## Appendix A. Ion shadowing in a trench: a wrong angular spread and its repair

In the model below, the direct ion flux at the floor centre of a trench, as a fraction of the open-surface flux, is set by the transverse ion temperature, the sheath voltage and the aspect ratio. It is calculated twice below. The first attempt is **wrong**: it uses the spread of the projected angle as the spread of the polar angle.

### A.1 Premises and conventions

The $z$ axis points into the wafer, $x$ runs across the trench and $y$ along it. The model has four premises.

1. The sheath is planar, steady and collisionless, with potential drop $V$ and a field directed along $z$.
2. Ions of mass $M$ and charge $e$ enter it uniformly over the plane. Their velocity components $v_x$ and $v_y$ are independent and Maxwellian at temperature $T_i$.
3. The drop satisfies $eV\gg kT_i$, and the energy of motion along $z$ at entry is dropped against $eV$. Every ion then reaches the wafer with the same $v_z$, given by $\tfrac{1}{2}Mv_z^2=eV$.
4. The trench is infinitely long, with vertical walls, width $w$, depth $d$ and aspect ratio $A=d/w$. Inside it there are no fields or collisions, so ions fly in straight lines. The direct flux counts those that reach the floor without touching a wall.

Directions are described by the slopes

$$
s_x=\frac{v_x}{v_z}=\tan\theta_x,\qquad s_y=\frac{v_y}{v_z}=\tan\theta_y,\qquad s=\sqrt{s_x^2+s_y^2}=\tan\theta . \tag{A1}
$$

Here $\theta_x$ and $\theta_y$ are the projected angles and $\theta$ is the polar angle. To first order in the angles, slopes equal angles in radians. "Spread" means the root-mean-square slope, measured from the surface normal.

An ion that lands at the floor centre crossed the opening at a distance $d|s_x|$ from the midline, and this distance must be less than $w/2$. At fixed slope the map from opening to floor is a translation, which preserves area. Since all ions share one $v_z$, weighting by flux leaves the slope distribution unchanged. The ratio $f$ of the direct flux at the floor centre to the open-surface flux is therefore a probability:

$$
f=P\left(A|s_x|<\tfrac{1}{2}\right). \tag{A2}
$$

### A.2 The wrong attempt

The lines of this attempt carry the label W, and its result is not to be used.

The thermal velocity $\sqrt{kT_i/M}$ is divided by the arrival velocity to give

$$
\sigma=\frac{\sqrt{kT_i/M}}{v_z}=\sqrt{\frac{1}{2}\frac{kT_i}{eV}} . \tag{W1}
$$

This number is taken as the spread of the polar angle:

$$
\langle s^2\rangle=\sigma^2 \qquad \text{(wrong)}. \tag{W2}
$$

The beam is Gaussian and symmetric about the normal. The normalised density of that form with the second moment (W2) is

$$
p_{\mathrm W}(s_x,s_y)=\frac{1}{\pi\sigma^2}\exp\left(-\frac{s_x^2+s_y^2}{\sigma^2}\right). \tag{W3}
$$

Integrating over all $s_y$ and applying (A2) gives

$$
f_{\mathrm W}=\int_{A|s_x|<1/2}\frac{\exp(-s_x^2/\sigma^2)}{\sqrt{\pi}\,\sigma}\,ds_x=\operatorname{erf}\left(\frac{1}{2\sigma A}\right)\qquad\text{(wrong)}. \tag{W4}
$$

### A.3 The symptom

The limiting values do not expose the fault: $f_{\mathrm W}$ tends to one as $A\to0$ and to zero as $A\to\infty$. Nor does refinement, because a Monte Carlo calculation that draws its directions from (W3) converges to (W4) as the number of particles grows.

An energy balance does expose it. The sheath exerts no force along $x$ or $y$, and there are no collisions, so each ion keeps its transverse kinetic energy. By equipartition, the two transverse degrees of freedom enter with a mean energy $kT_i$. At the wafer the same energy is

$$
\langle E_\perp\rangle=\tfrac{1}{2}Mv_z^2\,\langle s^2\rangle=eV\,\langle s^2\rangle . \tag{A3}
$$

With (W2) this becomes $eV\sigma^2=kT_i/2$. **Half of the transverse energy has disappeared, although nothing in the model can remove it.** In a particle code the check needs no geometry: the average of $eVs^2$ over the launched ions must converge to $kT_i$.

### A.4 The faulty line

The fault is in (W2). The velocity $\sqrt{kT_i/M}$ in (W1) is the root-mean-square value of one Cartesian component, so $\sigma$ is the spread of one projected slope. The polar slope contains two such components:

$$
\langle s^2\rangle=\langle s_x^2\rangle+\langle s_y^2\rangle=2\sigma^2 . \tag{A4}
$$

Line (W2) shares the variance of one component between two. Accordingly, (W3) has $\langle s_x^2\rangle=\sigma^2/2$, in contradiction with the meaning of (W1). The integration leading to (W4) is correct and carries this error into the result.

### A.5 The mended derivation

Because $v_x$ is conserved, its density at the wafer is the Maxwellian

$$
g(v_x)=\sqrt{\frac{M}{2\pi kT_i}}\exp\left(-\frac{Mv_x^2}{2kT_i}\right).
$$

Substituting $v_x=v_zs_x$, with $dv_x=v_z\,ds_x$, gives

$$
p(s_x)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{s_x^2}{2\sigma^2}\right),\qquad \sigma=\sqrt{\frac{1}{2}\frac{kT_i}{eV}} . \tag{A5}
$$

The ion mass has cancelled. The slope $s_y$ has the same density and is not restricted by the walls. Under premises 1 to 4, (A2) then yields

$$
\boxed{\,f=\int_{A|s_x|<1/2}p(s_x)\,ds_x=\operatorname{erf}\left(\frac{1}{2\sqrt{2}\,\sigma A}\right)} \tag{A6}
$$

For a deep trench, $A\sigma\gg1$, the leading term of the error function gives $f\simeq1/(\sqrt{2\pi}\,A\sigma)$.

The polar description follows from the product $p(s_x)p(s_y)$ and the area element $s\,ds\,d\varphi$. The azimuth $\varphi$ is uniform, and $s$ has the Rayleigh density

$$
q(s)=\frac{s}{\sigma^2}\exp\left(-\frac{s^2}{2\sigma^2}\right). \tag{A7}
$$

Its maximum lies at $s=\sigma$, while its spread is $\sqrt2\,\sigma$. Equation (A3) now returns $\langle E_\perp\rangle=kT_i$, and the energy balance closes.

The probability of a polar slope larger than $s$ is $\exp(-s^2/2\sigma^2)$. Inverting it gives the launch rule for a particle code,

$$
\tan\theta=\sigma\sqrt{-2\ln\xi_1},\qquad \varphi=2\pi\xi_2 , \tag{A8}
$$

where $\xi_1$ and $\xi_2$ are independent and uniform on $(0,1)$. The wrong density (W3) corresponds to omitting the factor of two under the root.

### A.6 Size of the error

Consider singly charged chlorine ions with $kT_i$ = 0.1 eV and $V$ = 50 V, incident on a polysilicon gate trench. The projected spread is $\sigma$ = 0.0316, the slope of an angle of 1.81°. The polar spread is 0.0447, the slope of an angle of 2.56°. The wrong attempt delivers a mean transverse energy of 0.0500 eV in place of 0.1 eV.

For a model trench with an assumed width of 20 nm and an assumed depth of 200 nm, $A$ = 10. The correct flux fraction is 0.886, and the wrong one is 0.975. The walls intercept 11.4% of the flux that would otherwise reach the floor centre. The wrong attempt gives 2.53%, which understates the shadowing by a factor of 4.49. The table compares this trench with three other aspect ratios.

| $A$ | Correct $f$ | Wrong $f_{\mathrm W}$ | Excess $f_{\mathrm W}/f-1$ |
|---|---|---|---|
| 5 | 0.9984 | 1.0000 | 0.16% |
| 10 | 0.8862 | 0.9747 | 10.0% |
| 20 | 0.5708 | 0.7364 | 29.0% |
| 40 | 0.3074 | 0.4238 | 37.9% |

With $u=1/(2\sqrt{2}\,\sigma A)$, the two results are $f=\operatorname{erf}u$ and $f_{\mathrm W}=\operatorname{erf}(\sqrt2\,u)$. The error function vanishes at zero and is increasing and concave for positive argument, so

$$
1<\frac{f_{\mathrm W}}{f}<\sqrt2 .
$$

The upper bound is approached as $A\to\infty$, where the excess tends to 41.4%.

The difference $f_{\mathrm W}-f$ is largest where its derivative with respect to $u$ vanishes, that is, where $\sqrt2\exp(-2u^2)=\exp(-u^2)$. This gives $u^2=\tfrac{1}{2}\ln2$, or

$$
A_*=\frac{1}{2\sigma\sqrt{\ln2}} .
$$

In the present setting $A_*$ = 19.0, and the difference there is 16.6% of the open-surface flux.

The plot below shows $f$, $f_{\mathrm W}$ and their difference against the aspect ratio at $kT_i$ = 0.1 eV and $V$ = 50 V. Both fractions tend to one for shallow trenches and to zero for deep ones, but the wrong curve lies above the correct one throughout, with the widest gap at $A_*$. On the logarithmic axis the two have the same shape, the wrong one being displaced to larger $A$ by a factor of $\sqrt2$.

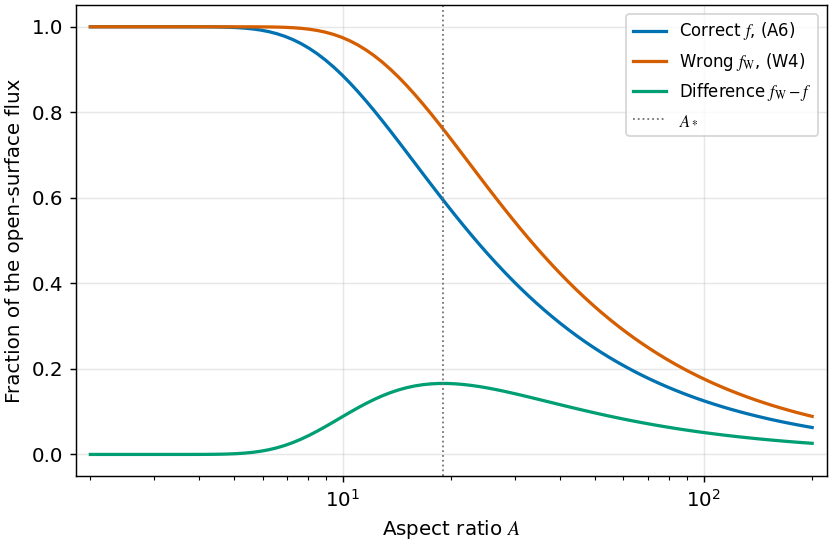

Finally, comparison of (W4) with (A6) shows that the slip is equivalent to a rescaling of any one of the three parameters:

$$
f_{\mathrm W}(A,T_i,V)=f\left(\frac{A}{\sqrt{2}},T_i,V\right)=f\left(A,\frac{T_i}{2},V\right)=f(A,T_i,V').
$$

Here $V'$ is twice $V$. The aspect ratio at which the direct flux falls to half is thus placed at 33.2 instead of 23.4. Likewise, if $T_i$ is adjusted to fit (W4) to fluxes that obey (A6), the fit matches at every aspect ratio and returns twice the true temperature, here $kT_i$ = 0.20 eV.